When a film is not much thicker than the distance its phonons travel between scatterings, its faces do not take on the temperatures of the contacts they touch. The figure shows this for three films of one model material between contacts that absorb every arriving phonon. All phonons share one mean free path $\Lambda$, and their many directions are reduced to two, one forward and one backward.

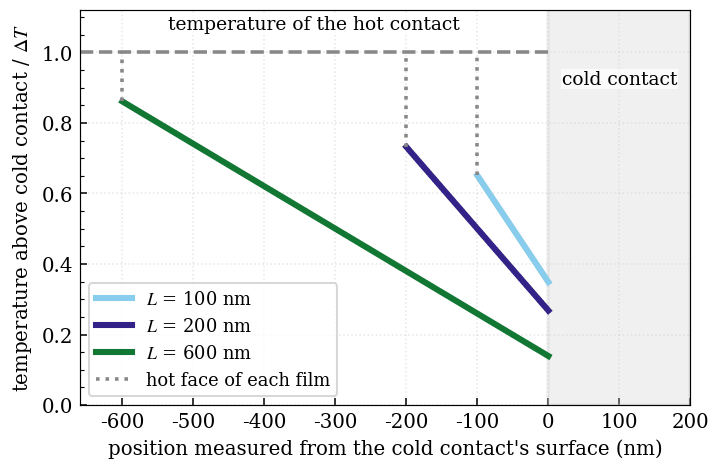

Lay a ruler along each coloured line and continue it into the grey region. The three extensions meet the zero of temperature at a single point. Its depth behind the surface is called the **extrapolation length**, $\ell$. Nothing in the contact is actually at the temperatures along the extension; the construction measures how strongly the boundary impedes heat.

The depth is shared because the temperature jump at the face and the gradient in the film are both proportional to the heat flux. Their ratio is $\ell$, and the flux cancels. By symmetry the hot side adds the same length, so a film of thickness $L$ conducts like one of thickness $L+2\ell$ with no jumps at all.

The slopes show the consequence. The light blue line falls by about 0.30 in 100 nm, the green one by about 0.72 in 600 nm, so their gradients are 0.0030 and 0.0012 per nm. With equal conductivity, the film that is six times thinner carries only 2.5 times the heat.

The common point also gives a quantity that appears on neither axis. In this two-direction model $\ell=\Lambda/\sqrt3$, so

$$\Lambda=\sqrt3\,\ell .$$

Read $\ell$ from the position axis and multiply. Your mean free path should come out close to the thickness of one of the three films.

If phonons may travel at all angles, the factor changes: for a thick film, $\ell\approx0.71\,\Lambda$, with the line extended from the film's interior, away from its faces.